\section*{Question}

I am modelling a single sp impurity in the nickel of a contact layer with the KKR Green function method. My working equations, for one spin direction, are
\begin{equation}
G_{\rm i}=G+G\,\Delta t\,G_{\rm i},\qquad
\tau_{\rm i}^{00}=\left[(\tau^{00})^{-1}+t_{\rm i}^{-1}-t_{\rm h}^{-1}\right]^{-1},
\end{equation}
and the Lloyd formula
\begin{equation}
\Delta N=\frac1\pi\sum_L(\delta_L^{\rm i}-\delta_L^{\rm h})-\frac1\pi\,{\rm Im}\ln\det\left(1-G^{00}\Delta t_0\right).
\end{equation}
Both contain the changed $t$-matrix of the impurity site alone. But the neighbouring Ni atoms feel the impurity too. Where exactly does the derivation need them to stay unchanged, what is the first correction if they do change, and can it matter for the magnetic moment?

\section*{Answer}

It enters when a determinant over all sites is reduced to the block of one site. The first correction is a sum over the neighbours' phase-shift changes, each with a weight set by the waves that return to that neighbour. In the model cluster below, a 5\% loss of spin splitting on twelve neighbours changes the moment by 42.6\% of the single-site result.

\subsection*{Conventions}

The potentials are real, spherical and confined to non-overlapping spheres. Spins are collinear, spin-orbit coupling is left out, and atoms stay on their lattice sites. The energy is $E=\hbar^2\kappa^2/2m_e>0$, measured from the constant potential between the spheres, and Green functions are retarded. Structural Green functions are in units of $\kappa$ and $t$-matrices in units of $1/\kappa$, so that
\begin{equation}
t_L=-\sin\delta_L\,e^{i\delta_L}.
\end{equation}
The free structure constants $g$ vanish for equal sites. The host has $G=(1-gt_{\rm h})^{-1}g$ and $\tau=(t_{\rm h}^{-1}-g)^{-1}$. $\Delta N$ counts states up to $E$ for one spin, and every logarithm is followed continuously from zero perturbation.

\subsection*{Where the assumption enters}

Start with operators. If $\mathcal G$ is the host Green function and $\Delta V$ the change of potential, then
\begin{equation}
\frac{d}{dE}\ln\det(1-\mathcal G\Delta V)={\rm Tr}(\mathcal G_{\rm i}-\mathcal G),
\end{equation}
because $d\mathcal G/dE=-\mathcal G^2$. The density of states is $-{\rm Im\,Tr}\,\mathcal G/\pi$, so
\begin{equation}
\Delta N=-\frac1\pi\,{\rm Im}\ln\det(1-\mathcal G\Delta V).
\end{equation}

Now refer both crystals to free space, with Green function $\mathcal G_{\rm f}$. In a site representation the matrix $1-V\mathcal G_{\rm f}$ has diagonal blocks $1-V_n\mathcal G_{\rm f}$ and off-diagonal blocks $-V_n\mathcal G_{\rm f}$. Taking the diagonal blocks out to the left leaves $t_n=(1-V_n\mathcal G_{\rm f})^{-1}V_n$ in the rest, and propagation between different spheres is described by $g$. Hence
\begin{equation}
\det(1-\mathcal G_{\rm f}V)=\det(1-gt)\prod_n\det(1-\mathcal G_{\rm f}V_n).
\end{equation}
Each single-site factor has the phase $-\sum_L\delta_L$. The structural factors of the two crystals have the ratio
\begin{equation}
\frac{\det(1-gt_{\rm i})}{\det(1-gt_{\rm h})}=\det\left[1-(1-gt_{\rm h})^{-1}g\,\Delta t\right]=\det(1-G\Delta t).
\end{equation}
The Lloyd formula for any set of changed sites is therefore
\begin{equation}
\Delta N=\frac1\pi\sum_{nL}(\delta_{nL}^{\rm i}-\delta_{nL}^{\rm h})-\frac1\pi\,{\rm Im}\ln\det(1-G\Delta t).
\label{full}
\end{equation}

Up to here the neighbours were free to change. Now let $\Delta t$ vanish except at site 0. Then $1-G\Delta t$ differs from the unit matrix in the columns of site 0 alone, and its determinant equals that of the block $1-G^{00}\Delta t_0$. This is your formula, and this is the step that needs unchanged neighbours.

The equation for $\tau$ uses the same premise. From $\tau^{-1}=t^{-1}-g$ one has, as matrices over all sites, $\tau_{\rm i}^{-1}=\tau^{-1}+t_{\rm i}^{-1}-t_{\rm h}^{-1}$. It closes on the block of site 0 if $t_{\rm i}^{-1}-t_{\rm h}^{-1}$ lives on that site alone.

In a host with a gap at $E>0$, the impurity levels are the zeros of the determinant in (\ref{full}), since the single-site factors have no zeros at real positive energy. With changed neighbours it is the full determinant that has to vanish, not the site-0 block.

\subsection*{The first correction}

Write $\Delta t=D_0+D_1$, where $D_0$ acts on the impurity site and $D_1$ on the neighbours. Then
\begin{equation}
1-G(D_0+D_1)=(1-GD_0)(1-G'D_1),\qquad G'=(1-GD_0)^{-1}G.
\end{equation}
The first factor gives the single-site result. The second describes changed neighbours in a crystal that already contains the impurity, with
\begin{equation}
G'^{nn}=G^{nn}+G^{n0}\Delta t_0\left(1-G^{00}\Delta t_0\right)^{-1}G^{0n}.
\label{gprime}
\end{equation}

Let the phase shifts of neighbour $n$ change from $\delta_L$ to $\delta_L+\eta_{nL}$. Differentiating $t_L$ gives
\begin{equation}
\Delta t_{nL}=-e^{2i\delta_L}\eta_{nL}+O(\eta^2).
\end{equation}
To first order $\ln\det(1-G'D_1)=-{\rm Tr}\,G'D_1$. Adding the explicit phase-shift term of (\ref{full}), one finds
\begin{equation}
\Delta N_1=\frac1\pi\sum_{n\neq0}\sum_L\eta_{nL}\,w_{nL},\qquad
w_{nL}=1-{\rm Im}\left[e^{2i\delta_L}G'^{nn}_{LL}\right].
\label{corr}
\end{equation}
If no wave returned to the neighbour, $G'^{nn}$ would vanish and $w$ would be 1: each neighbour would contribute its Friedel count $\eta/\pi$. The returning waves, including those scattered by the impurity, change that weight.

\subsection*{How large is it for an sp impurity in nickel?}

The answer depends on how much the neighbours change, which a single-site calculation cannot tell. I therefore use a small model with nickel's spin moment as its scale. All results below are the model's.

\begin{itemize}
\item \textbf{Geometry.} A central site and its 12 fcc nearest neighbours stand in free space, at an assumed distance of 2.5 \AA. The assumed wave number is $\kappa=$ 1.6 \AA$^{-1}$.
\item \textbf{Scattering.} Each site scatters in one $s$ channel per spin. The structure constants are $g^{nn'}=-e^{i\kappa R}/(\kappa R)$ for two sites a distance $R$ apart.
\item \textbf{Host atoms.} The compiled spin moment of fcc Ni is $m=$ 0.57 $\mu_B$ per atom (M. Ekholm 2018). I let an isolated model atom carry this moment by Friedel counting, which requires
\begin{equation}
\delta_\uparrow-\delta_\downarrow=\pi m/\mu_B .
\end{equation}
With an assumed $\delta_\uparrow=$ 2.8, this gives $\delta_\downarrow=$ 1.01.
\item \textbf{Impurity.} It has no spin splitting, and its assumed phase shift is 0.3 for both spins.
\item \textbf{Neighbours.} Each loses an assumed fraction $f=$ 5\% of its splitting, half from each spin:
\begin{equation}
\eta_\uparrow=-\frac{f\pi m}{2\mu_B},\qquad \eta_\downarrow=+\frac{f\pi m}{2\mu_B}.
\end{equation}
\end{itemize}

The 12 neighbours are equivalent, so one weight per spin suffices. The moment changes by $\Delta M=\mu_B(\Delta N_\uparrow-\Delta N_\downarrow)$, and (\ref{corr}) becomes
\begin{equation}
\Delta M_1=-\frac{12fm}{2}\,(w_\uparrow+w_\downarrow).
\label{moment}
\end{equation}

Inverting the $13\times13$ matrix $1-gt_{\rm h}$ for each spin and using (\ref{gprime}) gives these values, where $\Delta N_0$ is the single-site Lloyd result:

\begin{center}
\begin{tabular}{lccc}
spin & $\Delta N_0$ & $w$ & $\Delta N_1$\\
\hline
up & −0.846 & 0.950 & −0.162\\
down & −0.151 & 0.782 & 0.134
\end{tabular}
\end{center}

The single-site formula thus predicts a moment change of −0.695 $\mu_B$. The neighbours add −0.296 $\mu_B$ in first order. Both weights are positive, so the loss of splitting on the neighbours lowers the moment further.

To test the linearisation, I put the complete neighbour $t$-matrices into the second determinant factor instead of expanding it. The neighbour contribution is then −0.295 $\mu_B$.

Two consequences follow from the weights.

\textbf{The moment is more exposed than the charge.} The neighbours' first-order contribution to the number of electrons is
\begin{equation}
\Delta N_{1\uparrow}+\Delta N_{1\downarrow}=\frac{12fm}{2\mu_B}\,(w_\downarrow-w_\uparrow),
\end{equation}
which is −0.0287 here. The two spins enter with opposite signs, whereas in (\ref{moment}) they add. For positive weights the charge correction is therefore smaller in magnitude than the moment correction in units of $\mu_B$. This relies on the loss being shared equally between the spins.

\textbf{A small change per atom is multiplied by the size of the shell.} In the linear formula, the neighbour term equals the single-site term when each neighbour has lost
\begin{equation}
f^*=\frac{2\,|\Delta M_0|}{12\,m\,(w_\uparrow+w_\downarrow)}
\end{equation}
of its splitting. For this cluster $f^*$ is 11.7\%.

How much splitting must the neighbours lose before their contribution to the moment rivals the single-site term? The figure shows this contribution against $f$, to first order and from the full determinant, with $\kappa=$ 1.6 \AA$^{-1}$, a nearest-neighbour distance of 2.5 \AA, $m=$ 0.57 $\mu_B$, $\delta_\uparrow=$ 2.8 and an impurity phase shift of 0.3 held fixed. The first-order line starts at zero and reaches the single-site value at $f^*$, while at the loss of 5\% used above the two neighbour curves nearly coincide.

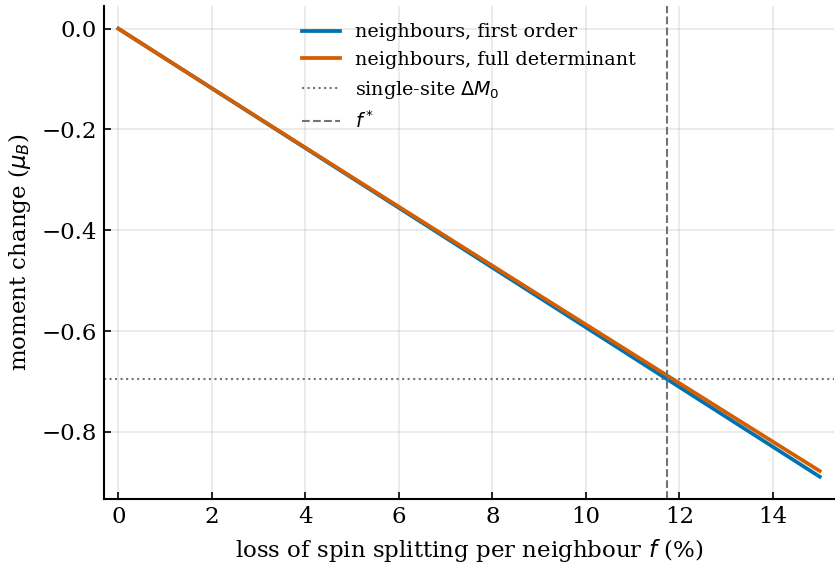

So for the moment, treat the first shell as part of the perturbation: let $\Delta t$ act on 13 sites and evaluate (\ref{full}) with the corresponding blocks of $G$. If you have the neighbours' phase-shift changes from a calculation that lets them respond, (\ref{corr}) gives their first-order effect without a larger determinant.